# Stress-free temperature of a viscoelastic encapsulant cooled through its glass transition

A cured encapsulant bonded to a stiff substrate builds up stress on cooling because the two contract by different amounts. Far above the glass transition the stress relaxes as it forms; far below, it is retained. The derivation below turns this gradual change into a single temperature $T_s$, from which the glassy stress can be calculated as if the film were elastic.

## 1. Premises and conventions

1. The encapsulant is a thin film on a substrate so stiff that film stress neither stretches nor bends it. The in-plane stress $\sigma$ is equal in both directions, uniform, and positive in tension. The stress normal to the film is zero.
2. Cure is complete, and temperature is taken to be the sole cause of free volume change. The expansion coefficients $\alpha_f$ of the film and $\alpha_s$ of the substrate are constant, and $\Delta\alpha=\alpha_f-\alpha_s$.
3. Film and substrate share one temperature $T$, which falls at the constant rate $q=-dT/dt>0$.
4. The film is a Maxwell material with constant biaxial modulus $M$. Its mechanical strain $\varepsilon_m$ obeys
$$\frac{d\varepsilon_m}{dt}=\frac{1}{M}\frac{d\sigma}{dt}+\frac{\sigma}{M\tau}.$$
5. The relaxation time depends on temperature as
$$\tau(T)=t_r\exp\left(\frac{T_r-T}{h}\right),$$
where $t_r$ is the relaxation time at the reference temperature $T_r$, and $h>0$ is the temperature change that alters $\tau$ by a factor $e$.

Logarithms are natural.

## 2. The stress equation

The film is bonded, so its total in-plane strain rate equals that of the substrate, $\alpha_s\,dT/dt$. The total is also the sum of the film's free thermal strain rate and its mechanical strain rate:
$$\alpha_s\frac{dT}{dt}=\alpha_f\frac{dT}{dt}+\frac{d\varepsilon_m}{dt}.$$
With $dT/dt=-q$ this gives
$$\frac{d\varepsilon_m}{dt}=-\Delta\alpha\,\frac{dT}{dt}=q\,\Delta\alpha.$$
A film that contracts more than its substrate is therefore stretched on cooling. Inserting this rate into the Maxwell law and multiplying by $M$ gives
$$\frac{d\sigma}{dt}+\frac{\sigma}{\tau(T)}=M\,\Delta\alpha\,q.$$

Since $d/dt=-q\,d/dT$, the equation in terms of temperature is
$$-q\frac{d\sigma}{dT}+\frac{\sigma}{\tau(T)}=M\,\Delta\alpha\,q. \tag{1}$$

## 3. A dimensionless variable

The time needed to cool through the interval $h$ is $h/q$. Its ratio to the relaxation time is
$$u(T)=\frac{h}{q\,\tau(T)}=\frac{h}{q\,t_r}\exp\left(\frac{T-T_r}{h}\right). \tag{2}$$
On the hot side $u\gg1$, and relaxation is fast compared with cooling. On the cold side $u\ll1$, and relaxation is slow.

Differentiating (2) gives
$$\frac{du}{dT}=\frac{u}{h}=\frac{1}{q\,\tau},\qquad \frac{d\sigma}{dT}=\frac{u}{h}\frac{d\sigma}{du}.$$
Put the second relation into (1) and multiply by $h/q$. Because $h/(q\tau)=u$,
$$-u\frac{d\sigma}{du}+u\sigma=M\,\Delta\alpha\,h.$$
Division by $-u$ leaves a linear first-order equation:
$$\frac{d\sigma}{du}-\sigma=-\frac{M\,\Delta\alpha\,h}{u}. \tag{3}$$

## 4. Solution from a finite starting temperature

Multiply (3) by the integrating factor $e^{-u}$:
$$\frac{d}{du}\left(e^{-u}\sigma\right)=-M\,\Delta\alpha\,h\,\frac{e^{-u}}{u}.$$
Let cooling start at temperature $T_0$, where $u=u_0$ and $\sigma=\sigma_0$. Integration from $u$ up to $u_0$ gives
$$e^{-u_0}\sigma_0-e^{-u}\sigma=-M\,\Delta\alpha\,h\int_u^{u_0}\frac{e^{-s}}{s}\,ds.$$
Define the exponential integral
$$E_1(u)=\int_u^\infty\frac{e^{-s}}{s}\,ds,\qquad u>0.$$
Solving for the stress,
$$\sigma=\sigma_0e^{-(u_0-u)}+M\,\Delta\alpha\,h\,e^u\left[E_1(u)-E_1(u_0)\right]. \tag{4}$$

The first term is what remains of the starting stress. For a start far above the transition, $u_0\to\infty$ at fixed $\sigma_0$ and fixed $u$. Both $e^{-u_0}$ and $E_1(u_0)$ then tend to zero, and
$$\boxed{\sigma(T)=M\,\Delta\alpha\,h\,e^uE_1(u),\qquad u=\frac{h}{q\tau(T)}} \tag{5}$$

## 5. The hot side

Substituting $s=u+x$ in the exponential integral gives
$$e^uE_1(u)=\int_0^\infty\frac{e^{-x}}{u+x}\,dx.$$
The integrand is at most $e^{-x}/u$, so the integral is less than $1/u$. The weight $e^{-x}$ has total 1 and mean 1, and $1/(u+x)$ is convex in $x$. Jensen's inequality therefore gives a lower bound, and together
$$\frac{1}{u+1}<e^uE_1(u)<\frac1u. \tag{6}$$
As $u\to\infty$, both bounds approach $1/u$, and
$$\sigma\to\frac{M\,\Delta\alpha\,h}{u}=M\,\Delta\alpha\,q\,\tau(T).$$
This is the stress at which relaxation balances the imposed strain rate. It tends to zero with increasing temperature because $\tau$ does.

## 6. The cold side

The behaviour of $E_1$ at small $u$ follows from integration by parts:
$$E_1(u)=-e^{-u}\ln u+\int_u^\infty e^{-s}\ln s\,ds.$$
As $u\to0$, the difference $(1-e^{-u})\ln u$ tends to zero, so $e^{-u}\ln u$ may be replaced by $\ln u$ in the limit. The remaining integral tends to
$$\int_0^\infty e^{-s}\ln s\,ds=\Gamma'(1)=-\gamma,$$
where $\gamma$ is Euler's constant, equal to 0.5772 to four figures. Hence $E_1(u)+\ln u\to-\gamma$.

To obtain the remainder as well, differentiate the sum:
$$\frac{d}{du}\left[E_1(u)+\ln u\right]=\frac{1-e^{-u}}{u}.$$
Integration from zero, with the limit just found, gives
$$E_1(u)=-\gamma-\ln u+g(u),\qquad g(u)=\int_0^u\frac{1-e^{-s}}{s}\,ds. \tag{7}$$
For $s>0$ the integrand lies between 0 and 1, so $0<g(u)<u$.

Write $L=-\gamma-\ln u$. Equations (5) and (7) then give
$$\frac{\sigma}{M\,\Delta\alpha\,h}=L+\left[(e^u-1)L+e^ug(u)\right]. \tag{8}$$
When $L\ge0$, the bracket is positive and less than $(e^u-1)L+ue^u$. This bound tends to zero as $u\to0$, because $u\ln u$ does. The stress therefore approaches
$$\sigma\to M\,\Delta\alpha\,h\,(-\gamma-\ln u).$$

## 7. The stress-free temperature

From (2),
$$-\ln u=\ln\left(\frac{q\,t_r}{h}\right)+\frac{T_r-T}{h}.$$
Inserting this into the cold-side stress gives
$$\sigma\to M\,\Delta\alpha\left[T_r+h\ln\left(\frac{q\,t_r}{h}\right)-\gamma h-T\right].$$
This is the straight line of an elastic film:
$$\boxed{\sigma\to M\,\Delta\alpha\,(T_s-T),\qquad T_s=T_r+h\left[\ln\left(\frac{q\,t_r}{h}\right)-\gamma\right]} \tag{9}$$

The stress-free temperature $T_s$ is defined here as the temperature at which the extrapolated glassy line reaches zero. For $\Delta\alpha\neq0$ the stress in the film at $T_s$ is itself not zero, since (5) is nonzero at every finite $u$.

Three consequences follow directly.

- **Relaxation time at $T_s$.** Setting $L=0$ gives $u=e^{-\gamma}$, so $\tau(T_s)=e^\gamma h/q$. If the glass transition temperature at rate $q$ is defined by $u=1$, then $T_s$ lies $\gamma h$ below it.
- **Cooling rate.** Changing the rate from $q_1$ to $q_2$ shifts $T_s$ by $h\ln(q_2/q_1)$. The glassy line shifts by $M\,\Delta\alpha\,h\ln(q_2/q_1)$ in stress. Faster cooling thus raises the magnitude of the stress at a fixed temperature on the glassy line below both values of $T_s$.
- **Choice of reference.** The sum $T_r+h\ln t_r$ is unchanged if another temperature and its own relaxation time are used as the reference pair. The result for $T_s$ is therefore independent of that choice.

## 8. What the temperature represents

The same result can be read as an average over the temperatures at which strain becomes locked in. While the film cools through a small interval $dT'$ at temperature $T'$, it gains the stress $M\,\Delta\alpha\,dT'$. During later cooling to $T$, this contribution decays by the factor
$$\exp\left(-\int_T^{T'}\frac{dT''}{q\,\tau(T'')}\right)=e^{-[u(T')-u(T)]},$$
because $du/dT=1/(q\tau)$. Adding all contributions gives
$$\sigma(T)=M\,\Delta\alpha\int_T^\infty e^{-[u(T')-u(T)]}\,dT'. \tag{10}$$
The substitution $s=u(T')$, with $dT'=h\,ds/s$, turns (10) into (5).

Deep in the glass, $u(T)\to0$, and the retained fraction of a contribution made at $T'$ is $r(T')=e^{-u(T')}$. This fraction rises from 0 on the hot side to 1 on the cold side. The function $p(T')=-dr/dT'$ is therefore a normalised distribution of locking temperatures.

Its mean follows from $T'=T_r+h\ln(q t_r/h)+h\ln s$ and $p\,dT'=e^{-s}ds$:
$$\int_{-\infty}^{\infty}T'p(T')\,dT'=T_r+h\ln\left(\frac{q\,t_r}{h}\right)+h\int_0^\infty e^{-s}\ln s\,ds=T_s.$$
The variance is
$$h^2\int_0^\infty e^{-s}(\ln s+\gamma)^2ds=h^2\Gamma''(1)-h^2\gamma^2=\frac{\pi^2h^2}{6},$$
because $\Gamma''(1)=\gamma^2+\pi^2/6$. Stress is thus locked in over a temperature range with standard deviation $\pi h/\sqrt6$, and $T_s$ is the mean of that range.

## 9. Numerical illustration: moulding compound after ejection

Consider a model layer of moulding compound on a stiff carrier. It is ejected at 448 K and cooled at 2 K/s to 298 K. The stress at ejection is taken as zero. The material parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Reference temperature $T_r$ | 400 K |
| Relaxation time $t_r$ at $T_r$ | 100 s |
| Temperature scale $h$ | 5 K |
| Biaxial modulus $M$ | 20 GPa |
| Expansion mismatch $\Delta\alpha$ | 7 × 10⁻⁶ K⁻¹ |

**Step 1: check the starting condition.** Equation (2) gives $u_0=$ 369 at ejection and $u=$ 3.45 × 10⁻¹¹ at the final temperature. Any stress present at ejection would be multiplied by $e^{-(u_0-u)}=$ 4.9 × 10⁻¹⁶¹. The start is therefore far on the hot side, and the end is far on the cold side.

**Step 2: find the stress-free temperature.** The argument of the logarithm is $q t_r/h=$ 40. Equation (9) gives

$T_s=$ 415.6 K.

This is 15.6 K above the reference temperature and 32.4 K below the ejection temperature. The standard deviation of the locking temperatures is 6.4 K.

**Step 3: find the final stress.** The glassy line gives

$\sigma=M\,\Delta\alpha\,(T_s-T)=$ 16.5 MPa in tension.

The finite-start solution (4) gives 16.5 MPa. By the bound below (8), the full solution (5) exceeds the line by less than 1 Pa at this temperature.

**Step 4: follow the stress through the transition.** The full solution (5) and the line (9) compare as follows.

| Temperature (K) | Position | Full solution (MPa) | Glassy line (MPa) |
|---:|---|---:|---:|
| 425.6 | $T_s+2h$ | 0.140 | −1.40 |
| 415.6 | $T_s$ | 0.603 | 0 |
| 405.6 | $T_s-2h$ | 1.57 | 1.40 |
| 395.6 | $T_s-4h$ | 2.84 | 2.80 |

The full solution stays tensile above $T_s$, where the extrapolated line is compressive.

Film stress $\sigma$ is plotted below against temperature for the full solution (5) and the glassy line (9), with the cooling rate fixed at 2 K/s and the material parameters as in the table of assumed values. On cooling, the full solution rises smoothly from near zero and merges with the glassy line well below $T_s$. The line itself crosses zero at $T_s$, where the full solution is already 0.603 MPa.

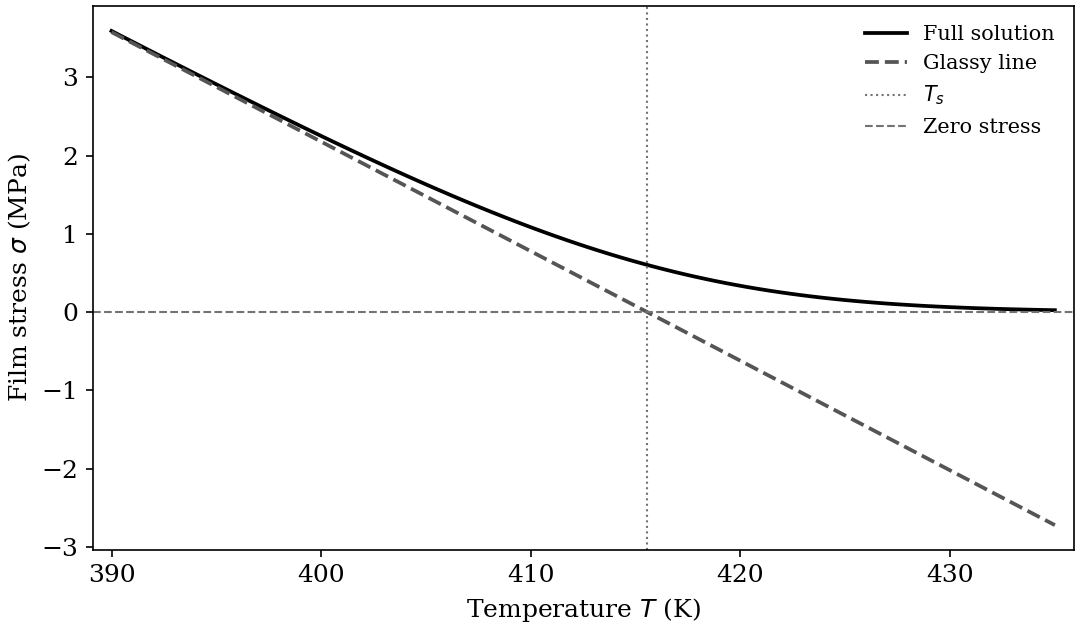

**Step 5: see the effect of relaxation and rate.** If the layer were elastic from ejection onward, its final stress would be $M\,\Delta\alpha\,(T_0-T)=$ 21 MPa. Relaxation lowers this by 4.54 MPa. Cooling ten times more slowly would lower $T_s$ by $h\ln10=$ 11.5 K and the final glassy stress by a further 1.61 MPa.

For this model layer, the elastic stress calculation at the final temperature should therefore start from $T_s=$ 415.6 K, not from the ejection temperature.